# Response of the Ni₂B/NiB boundary to changes of gas, temperature and phase stability

## Question

A nickel boride film is in contact with a gas of BCl₃, H₂, HCl and inert Ar. Treat it as an equilibrium model with the following premises.

- The solids are Ni, Ni₂B, NiB and B. Each is pure, has a fixed composition and has a Gibbs energy independent of pressure. Nickel stays in the solids.
- The gas is an ideal mixture of the four species named. The standard pressure is $p_0$ = 100 kPa.
- Formation energies refer to solid Ni and solid B, and the boron activity $a_{\mathrm B}$ equals 1 for solid B.
- Each reaction in the table has a standard Gibbs energy $G=H-TS$, with $H$ and $S$ independent of temperature. The entries are assumed round parameters, so all numerical results are those of the model.

| Reaction | Gibbs energy | Assumed $H$ (kJ/mol) | Assumed $S$ (J/(mol K)) |
|---|---|---|---|
| 2 Ni + B = Ni₂B | $G_{\mathrm{Ni_2B}}$ | −64 | −4 |
| Ni + B = NiB | $G_{\mathrm{NiB}}$ | −46 | −6 |
| BCl₃ + 3/2 H₂ = B + 3 HCl | $G_{\mathrm g}$ | 120 | 75 |

The starting state has temperature $T_1$ = 1000 K and total pressure $P_1$ = 100 kPa, with 50 kPa of H₂ and 5 kPa of HCl. The BCl₃ pressure is set so that Ni₂B and NiB coexist, and Ar makes up the rest.

**(a)** Derive the coexistence condition, and find the boron activity and the BCl₃ pressure of the starting state.

For each change below, predict the response by reasoning and then calculate it. Every change begins from the starting state. In (b) to (f) the gas is a reservoir whose composition is not altered by the reaction.

**(b)** The HCl pressure is doubled or, separately, the H₂ pressure is halved. Ar keeps the total pressure constant.

**(c)** The total pressure is lowered to $P_2$ = 10 kPa at fixed mole fractions.

**(d)** The temperature is raised to $T_2$ = 1050 K at fixed partial pressures.

**(e)** One energy is shifted by an assumed $\delta$ = 3 kJ per mole of formula units: (i) NiB is lowered; (ii) Ni₂B is lowered; (iii) the reference state of boron is raised, with the borides and gases unchanged.

**(f)** A further solid, Ni₄B₃, is admitted. Its Gibbs energy lies an assumed $\varepsilon$ = 1 kJ per mole of Ni below that of the Ni₂B–NiB mixture of the same composition.

**(g)** The pressure drop of (c) is applied to a closed charge of $N_0$ = 1 mol of the starting gas, in contact with an excess of both borides.

## Solution

### (a) The boundary

**Solids.** Write each boride per mole of metal as $\mathrm{MB}_x$, with formation Gibbs energy $g_x$, and define the boron potential $\mu=RT\ln a_{\mathrm B}$. The amount of metal is fixed while boron is exchanged with the gas, so the stable solid is the one with the lowest

$$\omega_x=g_x-x\mu .$$

For two borides with $n>m$,

$$\omega_n-\omega_m=(n-m)(\mu^*-\mu),\qquad \mu^*=RT\ln a_{\mathrm B}^*=\frac{g_n-g_m}{n-m}. \tag{1}$$

They coexist at $\mu=\mu^*$, provided that no other solid has a lower $\omega$ there. Above $\mu^*$ the boron-rich phase is favoured, and below it the boron-poor phase.

Per mole of nickel, Ni₂B has $m=1/2$ and $g_m=G_{\mathrm{Ni_2B}}/2$, while NiB has $n=1$ and $g_n=G_{\mathrm{NiB}}$. Hence

$$\mu^*=2G_{\mathrm{NiB}}-G_{\mathrm{Ni_2B}}, \tag{2}$$

which is the standard Gibbs energy of Ni₂B + B = 2 NiB.

Applied to Ni and Ni₂B, equation (1) puts their boundary at $\mu=G_{\mathrm{Ni_2B}}$. Solid boron appears at $\mu=0$. If $G_{\mathrm{Ni_2B}}<\mu^*<0$, then Ni₂B is stable from $G_{\mathrm{Ni_2B}}$ to $\mu^*$, and NiB from $\mu^*$ to zero.

**Gas.** The law of mass action for BCl₃ + 3/2 H₂ = B + 3 HCl, with $K=\exp(-G_{\mathrm g}/RT)$, gives the activity that the gas imposes:

$$a_{\mathrm B}=KQ,\qquad Q=\frac{(p_{\mathrm{BCl_3}}/p_0)\,(p_{\mathrm{H_2}}/p_0)^{3/2}}{(p_{\mathrm{HCl}}/p_0)^3}. \tag{3}$$

Coexistence therefore fixes the gas quotient at

$$Q^*=\frac{a_{\mathrm B}^*}{K}=\exp\frac{G_{\mathrm r}}{RT},\qquad G_{\mathrm r}=\mu^*+G_{\mathrm g}. \tag{4}$$

Here $G_{\mathrm r}$ is the standard Gibbs energy of the overall reaction

$$\mathrm{Ni_2B+BCl_3+\tfrac32\,H_2=2\,NiB+3\,HCl}. \tag{5}$$

In a given gas the Gibbs energy of this reaction is $G_{\mathrm r}-RT\ln Q$. Its negative is the driving force per mole of boron taken up,

$$D=RT\ln\frac{Q}{Q^*}=\mu-\mu^*. \tag{6}$$

A positive $D$ converts Ni₂B to NiB, and a negative $D$ does the reverse. Solving $Q=Q^*$ for the BCl₃ pressure gives the threshold

$$p^*=p_0\,Q^*\left(\frac{p_{\mathrm{HCl}}}{p_0}\right)^{3}\left(\frac{p_{\mathrm{H_2}}}{p_0}\right)^{-3/2}. \tag{7}$$

**Starting state.** At $T_1$ the table gives $G_{\mathrm{Ni_2B}}$ = -60.0 kJ/mol, $G_{\mathrm{NiB}}$ = -40.0 kJ/mol and $G_{\mathrm g}$ = 45.0 kJ/mol. Then $\mu^*$ = -20.0 kJ/mol, which lies between $G_{\mathrm{Ni_2B}}$ and zero as required. It follows that $a_{\mathrm B}^*$ = 0.0902, $K$ = 0.00446 and $Q^*$ = 20.2. The starting BCl₃ pressure is $p^*$ = 0.715 kPa.

### (b) More HCl or less H₂

**Prediction.** Equations (2) and (4) contain no partial pressure, so $a_{\mathrm B}^*$ and $Q^*$ stay fixed while $Q$ moves. Adding the product HCl or removing the reactant H₂ drives reaction (5) to the left, and the film loses boron. The coefficient of HCl is twice that of H₂, so doubling HCl should give twice the driving force of halving H₂.

**Calculation.** Doubling HCl gives $Q/Q^*=1/8$ and $D=-3RT_1\ln2$ = −17.3 kJ/mol. By (7), restoring coexistence takes 8 times the BCl₃ pressure, or 5.72 kPa.

Halving H₂ gives $Q/Q^*=2^{-3/2}$ and $D=-\tfrac32RT_1\ln2$ = −8.64 kJ/mol. The threshold rises to 2.02 kPa.

The new boron potentials $\mu^*+D$ are −37.3 and −28.6 kJ/mol. Both lie above the Ni/Ni₂B boundary, so in both cases the film becomes Ni₂B and is not stripped to nickel.

### (c) Lower total pressure

**Prediction.** Reaction (5) turns 5/2 moles of gas into 3 moles. Expansion therefore favours NiB, although the BCl₃ pressure falls. The gain is half a mole of gas, so $Q$ should vary as the inverse square root of the pressure.

**Calculation.** Substituting $p_i=x_iP$ in (3), with mole fractions $x_i$, gives

$$Q=\frac{x_{\mathrm{BCl_3}}\,x_{\mathrm{H_2}}^{3/2}}{x_{\mathrm{HCl}}^3}\left(\frac{P}{p_0}\right)^{-1/2}. \tag{8}$$

The solids do not respond to pressure, so $Q^*$ is unchanged. Thus $Q/Q^*=(P_1/P_2)^{1/2}$ = 3.16 and $D=\tfrac12RT_1\ln(P_1/P_2)$ = 9.57 kJ/mol. The activity rises to 0.285. This is below 1, so the film becomes NiB without free boron.

The activity $a_{\mathrm B}^*(P_1/P)^{1/2}$ reaches 1 at $P=P_1(a_{\mathrm B}^*)^2$ = 0.814 kPa. Below that pressure this gas deposits solid boron as well.

### (d) Higher temperature

**Prediction.** Two effects compete. The reaction Ni₂B + B = 2 NiB has the enthalpy $H_{\mathrm B}=2H_{\mathrm{NiB}}-H_{\mathrm{Ni_2B}}$ = -28.0 kJ/mol. It is exothermic, so heating raises the activity needed to form NiB. The release of boron from the gas is endothermic, so heating also raises the activity supplied.

The sum $H_{\mathrm r}=H_{\mathrm B}+H_{\mathrm g}$ = 92.0 kJ/mol decides between them. It is positive, so the supply rises faster and NiB is favoured. To first order in the temperature step, the van 't Hoff equation gives $\ln(Q/Q^*)\approx H_{\mathrm r}(T_2-T_1)/(RT_1^2)$ = 0.553.

**Calculation.** With constant enthalpies and entropies,

$$\frac{d\ln a_{\mathrm B}^*}{dT}=-\frac{H_{\mathrm B}}{RT^2},\qquad \frac{d\ln K}{dT}=\frac{H_{\mathrm g}}{RT^2},\qquad \frac{d\ln Q^*}{dT}=-\frac{H_{\mathrm r}}{RT^2}.$$

Integration of the last relation gives

$$\ln\frac{Q^*(T_2)}{Q^*(T_1)}=-\frac{H_{\mathrm r}}{R}\left(\frac1{T_1}-\frac1{T_2}\right). \tag{9}$$

Integrating the other two in the same way shows that $a_{\mathrm B}^*$ grows by a factor of 1.17 and $K$ by a factor of 1.99. Their ratio multiplies $Q^*$ by 0.590, and the threshold falls to 0.422 kPa. The boundary thus moves up on the activity scale and down on the BCl₃ scale.

The gas still has $Q=Q^*(T_1)$, so $\ln(Q/Q^*)$ = 0.527, which is the first-order estimate multiplied by $T_1/T_2$. Equation (6) at $T_2$ gives $D=H_{\mathrm r}(T_2-T_1)/T_1$ = 4.60 kJ/mol. The imposed activity is 0.179, below 1, and the film becomes NiB.

The BCl₃ pressure at which two solids coexist is plotted against temperature for each of the three boundaries, with H₂ held at 50 kPa and HCl at 5 kPa. Ni₂B is stable between the lower and middle curves, and NiB between the middle and upper curves. All three thresholds fall on heating, so the starting gas, with 0.715 kPa of BCl₃, meets the Ni₂B/NiB boundary at $T_1$ and lies inside the NiB field at $T_2$, still below the threshold for solid boron.

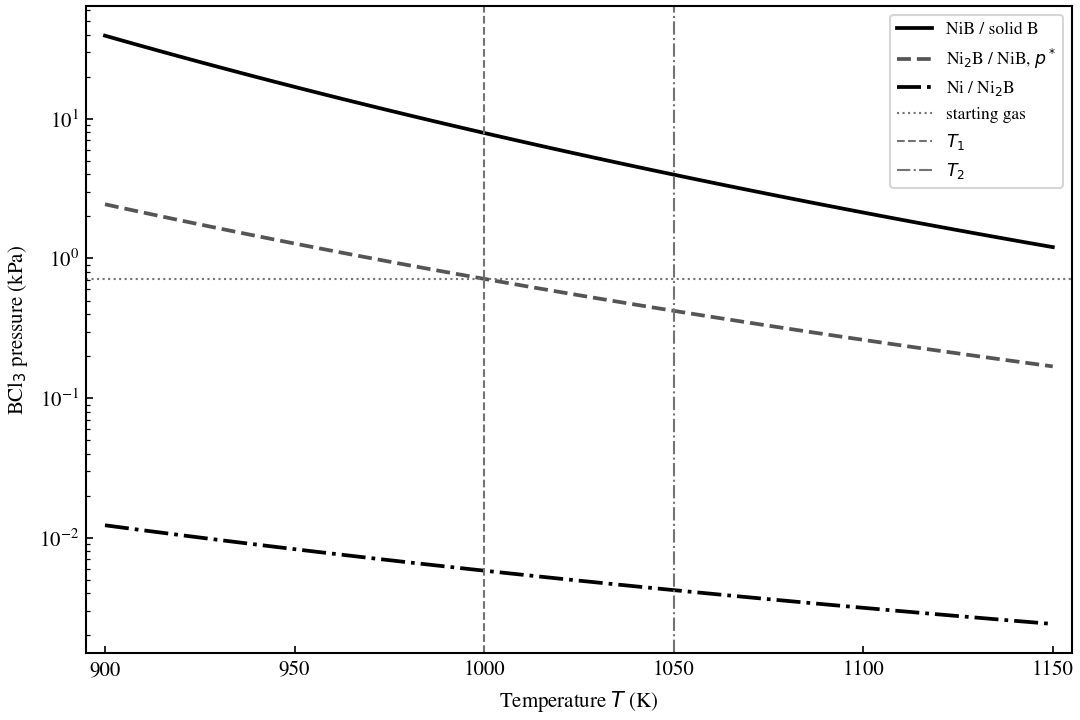

### (e) Shifted energies

**Prediction.** Lowering the energy of a phase widens its field. The boundary should move to lower $\mu$ in (i) and to higher $\mu$ in (ii). Each boron atom taken up consumes one unit of Ni₂B and forms two of NiB, so the first shift should be twice the second in magnitude. Elemental boron does not appear in reaction (5), so (iii) should leave the threshold where it is.

**Calculation.** At fixed temperature, (2) and (4) give for finite shifts $\Delta$

$$\Delta\ln a_{\mathrm B}^*=\frac{2\,\Delta G_{\mathrm{NiB}}-\Delta G_{\mathrm{Ni_2B}}}{RT_1},\qquad \Delta\ln Q^*=\Delta\ln a_{\mathrm B}^*+\frac{\Delta G_{\mathrm g}}{RT_1}. \tag{10}$$

(i) With $\Delta G_{\mathrm{NiB}}=-\delta$, both $a_{\mathrm B}^*$ and $Q^*$ are multiplied by $e^{-2\delta/RT_1}$ = 0.486. The threshold falls to 0.347 kPa. The unchanged gas has $D=2\delta$ and forms NiB.

(ii) With $\Delta G_{\mathrm{Ni_2B}}=-\delta$, both are multiplied by $e^{\delta/RT_1}$ = 1.43. The threshold rises to 1.03 kPa. The unchanged gas has $D=-\delta$ and forms Ni₂B.

(iii) Each formula unit contains one boron atom, so raising the reference lowers both formation energies by $\delta$. It also raises $G_{\mathrm g}$ by $\delta$. Then $a_{\mathrm B}^*$ and $K$ are both multiplied by $e^{-\delta/RT_1}$ = 0.697, and the factor cancels in $Q^*$. The two borides still coexist in the starting gas.

### (f) An intermediate boride

**Prediction.** Ni₄B₃ has $x=3/4$, midway between the two borides. The reaction Ni₂B + 2 NiB = Ni₄B₃ has the Gibbs energy $-4\varepsilon<0$, so Ni₂B and NiB cease to be neighbours. Their boundary should split into two, placed symmetrically about $\mu^*$.

**Calculation.** The new phase has $g_{3/4}=\tfrac12(g_{1/2}+g_1)-\varepsilon$. Apply (1) to each new pair, with a composition step of 1/4:

$$\mu_-=\frac{g_{3/4}-g_{1/2}}{1/4}=\mu^*-4\varepsilon,\qquad \mu_+=\frac{g_1-g_{3/4}}{1/4}=\mu^*+4\varepsilon. \tag{11}$$

Ni₂B and Ni₄B₃ coexist at $\mu_-$ = −24 kJ/mol, and Ni₄B₃ and NiB at $\mu_+$ = −16 kJ/mol. Both values lie between $G_{\mathrm{Ni_2B}}$ and zero, so all three borides have a field.

The thresholds are $p_\pm=p^*e^{\pm4\varepsilon/RT_1}$, that is, 0.442 kPa and 1.16 kPa. The starting BCl₃ pressure is their geometric mean. It lies inside the new field, and the film becomes Ni₄B₃.

### (g) A closed charge of gas

**Prediction.** As in (c), expansion drives reaction (5) to the right. The reaction now consumes BCl₃ and H₂ and accumulates HCl, which lowers $Q$. With both borides in excess it stops at $Q=Q^*$, so the activity returns to $a_{\mathrm B}^*$.

If depletion of BCl₃ had to restore $Q^*$ by itself, the fraction consumed would be $1-(P_2/P_1)^{1/2}$ = 68.4 %. The accumulating HCl shares this work, so the fraction should be smaller.

**Calculation.** Let $n_1$, $n_2$ and $n_3$ be the starting amounts of BCl₃, H₂ and HCl, and let $\xi$ be the extent of reaction (5). The amounts become $n_1-\xi$, $n_2-\tfrac32\xi$ and $n_3+3\xi$, and the total including Ar becomes $N_0+\tfrac12\xi$. Equation (8) gives

$$\frac{Q}{Q^*}=\left(\frac{P_1}{P_2}\right)^{1/2}\left(1-\frac{\xi}{n_1}\right)\left(1-\frac{3\xi}{2n_2}\right)^{3/2}\left(1+\frac{3\xi}{n_3}\right)^{-3}\left(1+\frac{\xi}{2N_0}\right)^{1/2}. \tag{12}$$

Since $n_2>\tfrac32n_1$, BCl₃ runs out before H₂. For $0\le\xi<n_1$,

$$\frac{d\ln Q}{d\xi}=-\frac1{n_1-\xi}-\frac9{4n_2-6\xi}-\frac9{n_3+3\xi}+\frac1{4N_0+2\xi}<0,$$

because the first term outweighs the last. The ratio (12) therefore falls steadily from a value above 1 to zero and passes through 1 once.

The numerical root is $\xi$ = 0.00324 mol. The reaction consumes 45.3 % of the BCl₃, less than the bound predicted, and forms 0.00648 mol of NiB. Both borides remain: the pressure drop changes their proportions and the gas composition, while the final boron potential is again $\mu^*$.

### Responses (b) to (e) compared

The factors on $a_{\mathrm B}^*$ and $Q^*$ are relative to the starting state. The ratio $Q/Q^*$ and the driving force refer to the state after the change.

| Change | Factor on $a_{\mathrm B}^*$ | Factor on $Q^*$ | $Q/Q^*$ | $D$ (kJ/mol) | Stable film |
|---|---|---|---|---|---|
| HCl doubled | 1 | 1 | 1/8 | −17.3 | Ni₂B |
| H₂ halved | 1 | 1 | 0.354 | −8.64 | Ni₂B |
| Pressure lowered to $P_2$ | 1 | 1 | 3.16 | 9.57 | NiB |
| Temperature raised to $T_2$ | 1.17 | 0.590 | 1.69 | 4.60 | NiB |
| NiB lowered by $\delta$ | 0.486 | 0.486 | 2.06 | 6 | NiB |
| Ni₂B lowered by $\delta$ | 1.43 | 1.43 | 0.697 | −3 | Ni₂B |
| Boron reference raised by $\delta$ | 0.697 | 1 | 1 | 0 | Ni₂B and NiB |